Overlapping-distribution relation

1. Statement

The premises are the following.

(a) Two classical systems, labelled j = 0 and 1, are in canonical equilibrium at the same temperature T. Boltzmann's constant is k, and β = 1/kT. The systems share the configuration coordinates q, the domain Γ and the volume element dq. Their potential energies are U₀(q) and U₁(q).

(b) U₀ is finite on Γ. U₁ is finite or +∞; the infinite value describes a hard-core overlap and has Boltzmann factor zero. The configuration integrals Zⱼ = ∫ exp(−βUⱼ) dq over Γ are finite and positive.

(c) The energy difference is x = U₁ − U₀, taken in this order in both states. In state 0 its finite values have a continuous probability density p₀(x). This density is normalised to all configurations, so that ∫ p₀ dx = w, the probability that x is finite in state 0.

The configurational free-energy difference is defined by

ΔA = −kT ln(Z₁/Z₀).   (1)

It equals the difference A₁ − A₀ of the Helmholtz energies when the remaining factors of the two partition functions are equal. Inside logarithms, densities are expressed in one fixed reciprocal energy unit, which cancels from every difference.

Result I. In state 1, x has the density

p₁(x) = p₀(x) exp[β(ΔA − x)],   (2)

and wherever p₀ is positive,

ln p₁(x) − ln p₀(x) = (ΔA − x)/kT.   (3)

Result II. If p₀(ΔA) > 0, the two densities cross at x = ΔA. They are unequal at every other point where they are positive.

Result III. The functions

f₀(x) = ln p₀(x) − x/(2kT),   f₁(x) = ln p₁(x) + x/(2kT)   (4)

differ by a constant wherever they are defined:

f₁(x) − f₀(x) = ΔA/kT.   (5)

Result IV (Shing–Gubbins form). Let p₀ be the density of the energy of inserting a molecule at random into a fluid of N molecules. Let p₁ be the density of the removal energy, the energy with which a molecule is coupled to the others in a fluid of N + 1 molecules at the same volume and temperature. Then Results I to III hold with ΔA equal to the excess chemical potential μₑₓ.

2. Proof of Results I to III

Step 1. Choose a bounded interval B of energies. Let χ(q) be 1 if x(q) lies in B and 0 otherwise. By premise (a), the probability of finding x in B in state j is

Pⱼ(B) = (1/Zⱼ) ∫ χ exp(−βUⱼ) dq.   (6)

Step 2. Where χ = 1 both energies are finite, so exp(−βU₁) = exp(−βx) exp(−βU₀). Insert this in (6) for j = 1, and multiply and divide by Z₀:

P₁(B) = (Z₀/Z₁) · (1/Z₀) ∫ χ exp(−βx) exp(−βU₀) dq.

Step 3. By (1), Z₀/Z₁ = exp(βΔA). The remaining factor is the state-0 average of χ exp(−βx). This quantity depends on q through x alone, so its average is an integral over the density p₀:

P₁(B) = exp(βΔA) ∫ exp(−βx) p₀(x) dx, taken over B.   (7)

Step 4. Equation (7) holds for every B. By the definition of a density, x therefore has in state 1 the continuous density (2). The exponential in (2) is positive, so p₀ and p₁ are positive at the same points. Taking logarithms there gives (3), which proves Result I.

Step 5. The right side of (3) is positive for x < ΔA, zero at x = ΔA and negative for x > ΔA. Where the densities are positive, p₁ thus exceeds p₀ below ΔA and falls short of it above. If p₀(ΔA) > 0, continuity makes both positive on either side of ΔA, and they cross there. This is Result II.

Step 6. From (4), f₁ − f₀ = ln p₁ − ln p₀ + βx. Substituting (3) cancels βx and leaves βΔA. This is Result III.

The normalisation in premise (c) has a consequence. State 1 gives no weight to x = +∞, so ∫ p₁ dx = 1. Integrating (2) as it stands, and again after multiplication by exp(βx), gives

⟨exp(−βx)⟩₀ = exp(−βΔA),   ⟨exp(βx)⟩₁ = w exp(βΔA),   (8)

where ⟨…⟩ⱼ is the average in state j. Hence kT ln⟨exp(βx)⟩₁ equals ΔA + kT ln w, which is below ΔA when w < 1. The same shifted value results from discarding the overlapping configurations and using p₀/w in (4), because f₀ then rises by −ln w.

3. Proof of Result IV

Consider N identical rigid molecules in a volume V, with a potential energy W(N) that is symmetric under their exchange. Let W(N+1) be +∞ whenever W(N) of the first N molecules is +∞. The classical partition function is

Q(N) = ζᴺ C(N)/N!,

where C(N) is the integral of exp[−βW(N)] over positions and orientations. The orientational measure of each molecule is normalised to 1, and the kinetic factor ζ depends on T but not on N or V.

Define the chemical potential as the change of the Helmholtz energy −kT ln Q on adding one molecule at fixed V and T. Then

μ = −kT ln[ζ C(N+1)/((N+1) C(N))]
 = kT ln[(N+1)/(ζV)] − kT ln[C(N+1)/(V C(N))].   (9)

For an ideal gas C(N) = Vᴺ, and the second term vanishes. The first term is therefore the ideal-gas chemical potential, and the excess over it is

μₑₓ = −kT ln[C(N+1)/(V C(N))].   (10)

Now let q be the coordinates of N + 1 molecules, restricted to finite W(N). Take U₀ = W(N), in which the last molecule interacts with nothing, and U₁ = W(N+1), and let premises (b) and (c) hold for this pair. Integration over the free molecule gives Z₀ = V C(N). The restriction omits no configuration of finite W(N+1), so Z₁ = C(N+1). Comparison of (1) with (10) gives ΔA = μₑₓ.

It remains to identify the densities of x = W(N+1) − W(N). In state 0 the weight factorises: the N molecules are in their own equilibrium, and the last has a uniformly random position and orientation. So p₀ is the density of insertion energies. In state 1 all N + 1 molecules are in equilibrium together, and deleting the last with the others held fixed changes the energy by −x. So p₁ is the density of removal energies, with the sign convention that a bound molecule has x < 0. By exchange symmetry, any of the N + 1 molecules gives the same p₁. This proves Result IV, with no assumption of pairwise additive forces.

4. Form for histograms

Let B be a bin of width h and centre c, with probabilities P₀ > 0 and P₁. Replacing pⱼ(c) by Pⱼ/h in (4) gives the bin estimate

ΔAₕ = kT(f₁ − f₀) = c + kT ln(P₁/P₀).   (11)

By (7), P₁/P₀ is exp[β(ΔA − c)] times the average of exp[−β(x − c)] over the bin with weight p₀. Since |x − c| ≤ h/2, this average lies between exp(−βh/2) and exp(βh/2). Therefore

|ΔAₕ − ΔA| ≤ h/2.   (12)

Suppose further that p₀ is positive and four times continuously differentiable near c. In the Taylor expansion about c the odd terms integrate to zero, leaving

Pⱼ = h pⱼ(c) [1 + h² pⱼ″/(24 pⱼ) + O(h⁴)].

With sⱼ = d ln pⱼ/dx at c, one has pⱼ″/pⱼ = sⱼ′ + sⱼ². Differentiating (3) gives s₁ − s₀ = −β and s₁′ = s₀′. Inserting the expansion in (11) then yields

ΔAₕ − ΔA = kT h²(s₁² − s₀²)/24 + O(h⁴) = −h²(s₀ + s₁)/24 + O(h⁴).   (13)

If n independent samples are drawn from each state, the two counts in the bin are independent and binomial, with relative variances (1 − Pⱼ)/(nPⱼ). To first order in the relative fluctuations, these are the variances of the logarithms of the counts. The standard deviation σ of (11) then obeys

σ² = (kT)² [(1 − P₀)/(nP₀) + (1 − P₁)/(nP₁)].   (14)

Both terms are non-negative, so a small σ requires a bin that is populated by both samples. This is the sense in which the distributions must overlap.

5. Numerical illustration: a model of liquid methane at 150 K

All parameters of the following model are assumed, and the results belong to the model. Energies are quoted per mole, so that kT = 1.247 kJ/mol.

The liquid around the added molecule is represented by 2m harmonic coordinates ξᵢ, with S = Σ ξᵢ² and U₀ = κ₀S/2. In a fixed fraction w of the volume the molecule finds a cavity, where it is bound with depth ε and stiffens its surroundings: U₁ = −ε + κ₁S/2. Elsewhere U₁ = +∞. The assumed values are m = 10, ε = 18 kJ/mol, g = κ₁/κ₀ = 2 and w = 0.02.

The Gaussian integrals give Z₀ = V(2πkT/κ₀)ᵐ and Z₁ = wV exp(βε)(2πkT/κ₁)ᵐ. By (1),

μₑₓ = −ε + m kT ln g − kT ln w = -4.4763 kJ/mol.   (15)

The densities can be found without using (2). In a cavity, y = x + ε equals (κ₁ − κ₀)S/2. A spherical shell in 2m dimensions has a volume proportional to Sᵐ⁻¹ dS, and its weight in state j is exp(−βκⱼS/2). Normalising to w and to 1 gives, for y > 0,

p₀ = w yᵐ⁻¹ exp(−y/θ₀)/[(m − 1)! θ₀ᵐ],
p₁ = yᵐ⁻¹ exp(−y/θ₁)/[(m − 1)! θ₁ᵐ],   (16)

where θⱼ = kT(κ₁ − κ₀)/κⱼ. Thus θ₀ = 1.25 kJ/mol and θ₁ = 0.624 kJ/mol. Because θ₀/θ₁ = g and 1/θ₁ − 1/θ₀ = β,

ln p₁ − ln p₀ = −ln w + m ln g − β(x + ε) = β(μₑₓ − x),

in agreement with (3). The densities cross at x = -4.476 kJ/mol. The mean removal energy is −ε + mθ₁ = -11.76 kJ/mol, and a fraction 0.0018 of the removal energies lies above the crossing.

The single crossing lies on the high-energy side of both maxima, as the figure shows for the densities (16) at T = 150 K with m = 10, ε = 18 kJ/mol, g = 2 and w = 0.02. It falls on the vertical line, which marks μₑₓ from the configuration integrals (15). On the logarithmic scale the gap between the curves is proportional to μₑₓ − x, as (3) requires, so removal energies dominate to the left of the line and insertion energies to the right.

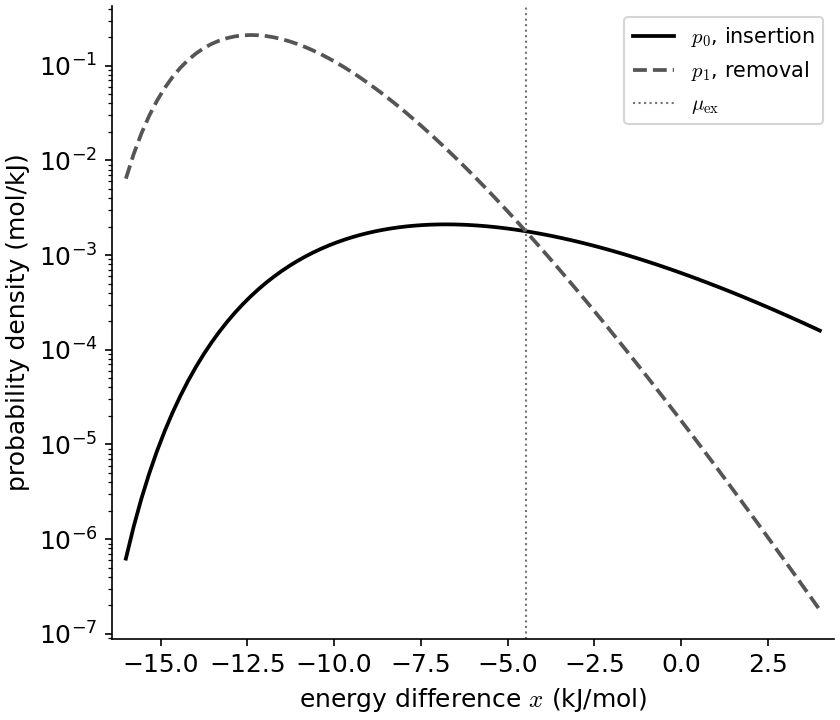

The table lists the integrals of (16) over bins of width h = 1 kJ/mol, the functions (4) formed from Pⱼ/h in mol/kJ, the estimate (11), and σ from (14) for n = 10⁶. The quantities c, ΔAₕ and σ are in kJ/mol.

c | P₀ | P₁ | f₀ | f₁ | ΔAₕ | σ
−14 | 6.83 × 10⁻⁵ | 0.132 | -3.979 | -7.636 | -4.561 | 0.151
−11 | 8.94 × 10⁻⁴ | 0.166 | -2.610 | -6.205 | -4.483 | 0.042
−8 | 0.00199 | 0.0342 | -3.014 | -6.583 | -4.451 | 0.029
−5 | 0.00190 | 0.00300 | -4.259 | -7.814 | -4.434 | 0.037
−2 | 0.00112 | 1.60 × 10⁻⁴ | -5.996 | -9.543 | -4.424 | 0.105

From the first row to the last, P₁/P₀ falls by a factor of 1.4 × 10⁴ and passes through 1 between the last two rows. The largest deviation of ΔAₕ from (15) is 0.085 kJ/mol, within the bound (12). Discarding the overlapping insertions would shift every estimate by kT ln w = -4.88 kJ/mol.

Of the listed bins, the one at c = −8 kJ/mol has the smallest σ. With sⱼ = (m − 1)/(c + ε) − 1/θⱼ, the h² term of (13) is 0.0252 kJ/mol there. Subtracting it from ΔAₕ gives μₑₓ = -4.4765 kJ/mol from the insertion and removal energies, against -4.4763 kJ/mol from the configuration integrals.